MINIMUM SCHOTTKY BARRIER FOR A FIELD-EMISSION LEAKAGE LIMIT

Statement

A reverse-biased Schottky contact has barrier φ and interface field F. If its leakage is J = J₀ exp(−G) with G = 4√(2m) φ^(3/2)/(3qħF), and if J_max < J₀, then J ≤ J_max holds exactly when

φ ≥ φ_min = [3qħFL/(4√(2m))]^(2/3), L = ln(J₀/J_max).

At fixed L the required barrier scales as F^(2/3) m^(−1/3). Problems 1 and 2 prove this. Problem 3 derives J₀, Problem 4 gives the scaling when L is no longer fixed, Problem 5 adds the image force, and Problem 6 applies the results to β-Ga₂O₃.

Conventions

• q > 0 is the elementary charge, and F > 0 is the magnitude of the field.
• φ is an energy, measured from the metal Fermi level to the conduction-band edge at the interface.
• x runs from the interface into the semiconductor.
• m is an isotropic effective mass in the semiconductor, used inside the barrier and for motion parallel to the interface.
• J is the magnitude of the current density.
• The field is constant across the barrier. Until Problem 5 the image force is left out, so the barrier is a triangle.
• The transmission of a state below the barrier top is the WKB exponential with prefactor one.

PROBLEM 1. The tunnelling exponent

An electron at the Fermi level moves along x and meets the barrier V(x) = φ − qFx. Show that its transmission is exp(−G) with

G(φ) = 4√(2m) φ^(3/2)/(3qħF),

and that G changes with barrier height at the rate

dG/dφ = 1/d, d = ħqF/(2√(2mφ)).

Solution

The WKB transmission is exp(−2∫κ dx), where κ = √(2mV(x))/ħ and the integral covers the forbidden region. That region runs from x = 0 to x = φ/(qF), where V vanishes. Hence

G = (2√(2m)/ħ) ∫ √(φ − qFx) dx.

With u = φ − qFx and dx = −du/(qF), the integral becomes

(1/(qF)) ∫₀^φ √u du = 2φ^(3/2)/(3qF).

Multiplication by 2√(2m)/ħ gives the stated G. Differentiation turns φ^(3/2) into (3/2)√φ, so

dG/dφ = 2√(2mφ)/(qħF) = 1/d.

The energy d is the change of barrier height that changes the transmission by a factor e, to first order in the exponent.

PROBLEM 2. The minimum barrier at fixed L

Let J = J₀ exp(−G), with J₀ and J_max given and J_max < J₀. Show that the leakage limit is met exactly when φ ≥ φ_min, and find how φ_min scales with F, m and L.

Solution

The result is

φ_min = [3qħFL/(4√(2m))]^(2/3) ∝ F^(2/3) m^(−1/3) L^(2/3).

The condition J₀ exp(−G) ≤ J_max is equivalent to G ≥ L, because the logarithm is increasing. Inserting G from Problem 1 gives

φ^(3/2) ≥ 3qħFL/(4√(2m)).

Both sides are positive since L > 0. Raising to the power 2/3 preserves the order and gives the stated bound.

The field enters as F^(2/3). The mass enters as (m^(−1/2))^(2/3) = m^(−1/3). At fixed L, a field eight times as high therefore needs a barrier four times as high, and a mass eight times as large halves the required barrier.

PROBLEM 3. The prefactor at temperature T

The metal supplies electrons at all energies and parallel wave vectors k∥ that contribute. Their occupation is the Fermi function f(E), with E measured from the Fermi level. The final states are empty, and k∥ is conserved. Show that, with G linearised about the Fermi level and k_BT < d,

J = J₀ exp(−G(φ)), J₀ = [q³F²/(16π²ħφ)] Θ, Θ = πξ/sin(πξ), ξ = k_BT/d.

Show also that linearising G overestimates the tunnelling current.

Solution

Step 1: supply. Each k∥ and spin is a one-dimensional channel that carries (q/(2πħ)) ∫ f D dE, where D is the transmission. Two spins and the density d²k∥/(2π)² give

J = (q/(4π³ħ)) ∫ d²k∥ ∫ dE f(E) D.

The energy ε = ħ²k∥²/(2m) is not available for motion along x. The transmission therefore depends on W = E − ε, and the barrier seen by the electron is φ − W. Thus D = exp(−G(φ − W)).

With d²k∥ = (2πm/ħ²) dε and

∫₀^∞ f(W + ε) dε = k_BT ln(1 + e^(−W/k_BT)),

the current becomes

J = (qm/(2π²ħ³)) ∫ k_BT ln(1 + e^(−W/k_BT)) exp(−G(φ − W)) dW.

Step 2: linearisation. Problem 1 gives G(φ − W) ≈ G(φ) − W/d. The limits of W are extended to ±∞. Integration by parts yields

∫ k_BT ln(1 + e^(−W/k_BT)) e^(W/d) dW = d ∫ f(W) e^(W/d) dW = d · πk_BT/sin(πk_BT/d).

The boundary terms vanish for k_BT < d. Since πk_BT/sin(πk_BT/d) = dΘ, the prefactor is

J₀ = qmd²Θ/(2π²ħ³).

Inserting d² = ħ²q²F²/(8mφ) cancels the mass and gives the stated J₀. The mass remains in Θ, through d.

Step 3: sign of the error. As a function of W, G(φ − W) is proportional to (φ − W)^(3/2), which is convex for W < φ. It lies on or above its tangent at W = 0, so

exp(−G(φ − W)) ≤ exp(−G(φ) + W/d).

The linearised formula therefore bounds the WKB current of all states with W < φ from above. A barrier that meets the limit in this formula also meets it for that tunnelling current.

PROBLEM 4. Scaling when L follows the barrier

The prefactor of Problem 3 depends on φ, F and m, so L does too. Let φ_min solve G(φ) = L(φ) at fixed T and J_max, with L > 0 and ξ ≤ 1/2. Show that, with c = 1 − πξ cot(πξ),

∂ln φ_min/∂ln F = 2(L + 2 − c)/(3L + 2 − c),
∂ln φ_min/∂ln m = −(L − c)/(3L + 2 − c),
∂ln φ_min/∂ln J_max = −2/(3L + 2 − c).

Show that every smaller barrier violates the limit.

Solution

Take the logarithm of the current:

ln J = −G + 2 ln F − ln φ + ln Θ + constant.

Here G ∝ m^(1/2) φ^(3/2)/F and ξ ∝ (mφ)^(1/2)/F. Differentiation of Θ gives d ln Θ/d ln ξ = 1 − πξ cot(πξ) = c. The three logarithmic slopes of the current are therefore

∂ln J/∂ln φ = −(3G + 2 − c)/2,
∂ln J/∂ln F = G + 2 − c,
∂ln J/∂ln m = −(G − c)/2.

For 0 < ξ ≤ 1/2 the cotangent is not negative, so c ≤ 1 and the first slope is negative. A smaller φ also has a smaller ξ and stays in this range. The current thus rises steadily as the barrier is lowered from φ_min, and every smaller barrier violates the limit.

At the limit, ln J = ln J_max and G = L. Holding J at J_max while F changes requires

∂ln φ_min/∂ln F = −(∂ln J/∂ln F)/(∂ln J/∂ln φ),

which is the first result. The same quotient with m gives the second. A change of J_max itself must equal the slope in φ times the change of ln φ_min, which gives the third.

As L → ∞ with c ≤ 1, the first two exponents tend to 2/3 and −1/3. These are the fixed-L values of Problem 2. The formula for φ_min also remains true at finite L, provided L is evaluated at the solution.

PROBLEM 5. The image force

An electron at distance x from an ideal metal plane, in a medium of permittivity ε, has the image energy −q²/(16πεx). Keep L fixed. Show that the required barrier φ_im satisfies

φ_min < φ_im < φ_min + Δ, Δ = √(q³F/(4πε)),

and that it solves

φ_im = φ_min v(Δ/φ_im)^(−2/3),

v(y) = (3/8)(1 − y²) ∫₀^π sin²θ dθ/√[(1 + r cos θ)/2], r = √(1 − y²).

Solution

Step 1: scaled exponent. With s = qFx/φ and y = Δ/φ the barrier is

V = φ[1 − s − y²/(4s)].

Its maximum lies at s = y/2 and equals φ(1 − y) = φ − Δ. For y < 1 the barrier is positive between s₁ = (1 − r)/2 and s₂ = (1 + r)/2. The exponent is G(φ)v(y), with

v(y) = (3/2) ∫ √(1 − s − y²/(4s)) ds from s₁ to s₂.

The factor 3/2 makes v(0) = 1. Set s = (1 + r cos θ)/2. Then s − s² − y²/4 = (r²/4) sin²θ, and the stated integral over θ follows.

Step 2: equation for the barrier. The limit now requires G(φ_im)v = L. Since G ∝ φ^(3/2) and G(φ_min) = L, this is φ_im^(3/2) v = φ_min^(3/2), which is the stated equation.

Step 3: bounds. The image term lowers the integrand and shortens the interval, so v < 1 for y > 0. Hence φ_im > φ_min.

For s > y/2 we have y²/(4s) < y/2. To the right of its maximum, the barrier therefore lies above the triangle φ(1 − s − y/2), whose height at s = y/2 is φ − Δ. This triangle alone contributes (1 − y)^(3/2) to v, so v > (1 − y)^(3/2). It follows that

φ_min^(3/2) = φ_im^(3/2) v > (φ_im − Δ)^(3/2),

which gives φ_im < φ_min + Δ.

Step 4: uniqueness. At fixed x the barrier rises with φ, so the exponent increases with φ. It starts from zero at φ = Δ and, by the lower bound on v, grows without limit. There is one solution.

PROBLEM 6. β-Ga₂O₃ at high field and room temperature

A Schottky contact on n-type β-Ga₂O₃ has an interface field of 5 × 10⁶ V/cm at 300 K. The leakage must not exceed 10⁻³ A/cm². The tunnelling mass is an assumed parameter, m = 0.3 mₑ, where mₑ is the free-electron mass. The high-frequency dielectric constant is 3.57 (compiled value, M. Schubert 2016). Find the minimum barrier for the triangular barrier and with the image force, and find its local scaling.

Solution

Results of the model:

• Triangular barrier: φ_min = 2.17 eV.
• With image force at the same L: φ_im = 2.26 eV.
• Local scaling of φ_min: F to the power 0.691 and m to the power −0.318.

Step 1: consistent L. The equation G(φ) = ln(J₀(φ)/J_max), with J₀ from Problem 3, is solved numerically. At the solution:

d = 60.5 meV
ξ = k_BT/d = 0.427
Θ = 1.38
J₀ = 2.45 × 10⁷ A/cm²
L = 23.9

Inserting this L into φ_min = [3qħFL/(4√(2m))]^(2/3) returns 2.17 eV. The tunnelling distance at the Fermi level is φ_min/(qF) = 4.34 nm.

Step 2: temperature. Since ξ < 1/2, Problem 4 applies and every lower barrier violates the limit in the linearised formula. The integral of Problem 3 with the full G, taken from W = −φ_min to φ_min, gives 0.970 times J_max. This is below the limit, as the convexity argument requires.

Electrons above the barrier top have a transmission of at most one. With ln(1 + u) ≤ u for u ≥ 0, their current is at most

(qm(k_BT)²/(2π²ħ³)) exp(−φ_min/k_BT) = 1.14 × 10⁻³⁰ A/cm².

In this model the leakage at the limit is therefore carried by tunnelling.

Step 3: scaling. With c = 0.689, Problem 4 gives the two exponents listed above. The field exponent exceeds 2/3 because J₀ also grows with the field. The mass exponent shows how the result shifts, to first order, if another mass is assumed.

Solving again with J_max reduced to one tenth gives a barrier of 2.30 eV. The tighter limit thus costs 0.135 eV of barrier height.

The leakage falls steeply as the barrier rises, and a higher field moves the crossing with J_max, which marks φ_min, to a higher barrier. The curves show J from the linearised formula of Problem 3 for the triangular barrier at three interface fields, with T = 300 K and m = 0.3 mₑ held fixed.

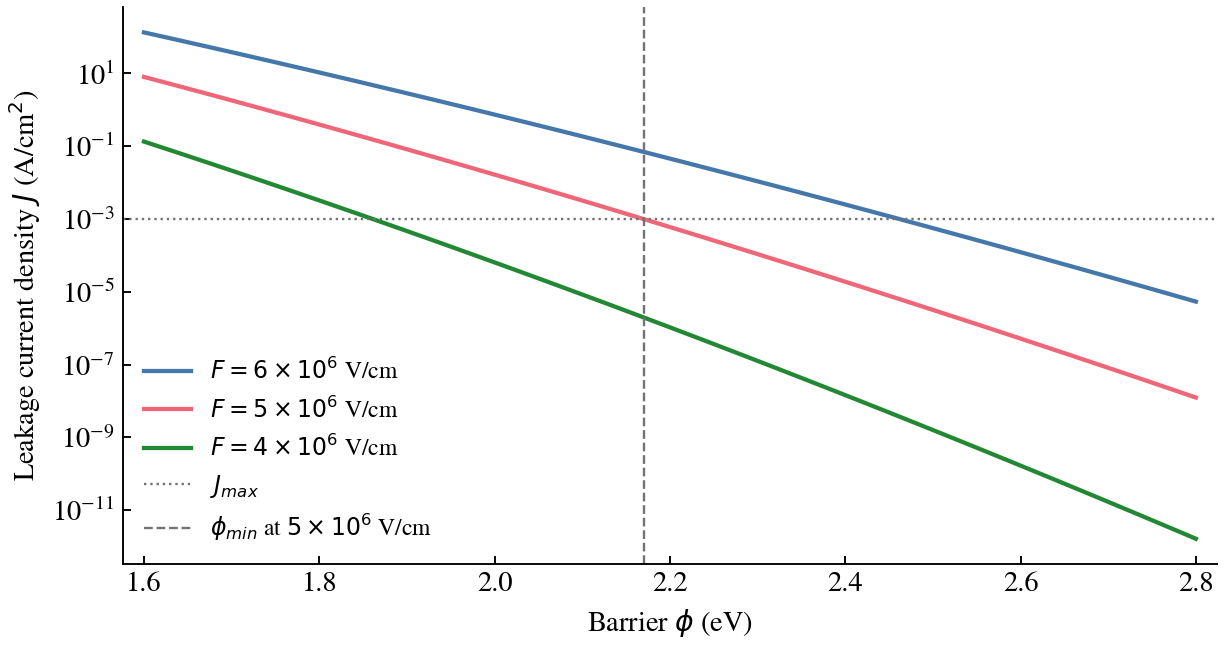

Step 4: image force. Using the high-frequency constant assumes that the lattice does not follow the tunnelling electron. With ε = 3.57 ε₀ the lowering of the barrier top is Δ = 0.449 eV. Problem 5 then confines the required barrier to the interval from 2.17 eV to 2.62 eV.

Start from φ = φ_min and repeat φ ← φ_min v(Δ/φ)^(−2/3). The iteration settles at φ_im = 2.26 eV, with v = 0.938. The required increase is 0.0946 eV, which is less than Δ: the image force lowers the top by Δ, but the tunnelling exponent depends on the whole barrier.

For the stated field, temperature, leakage limit and assumed mass, the model with image force at fixed L requires a barrier of at least 2.26 eV.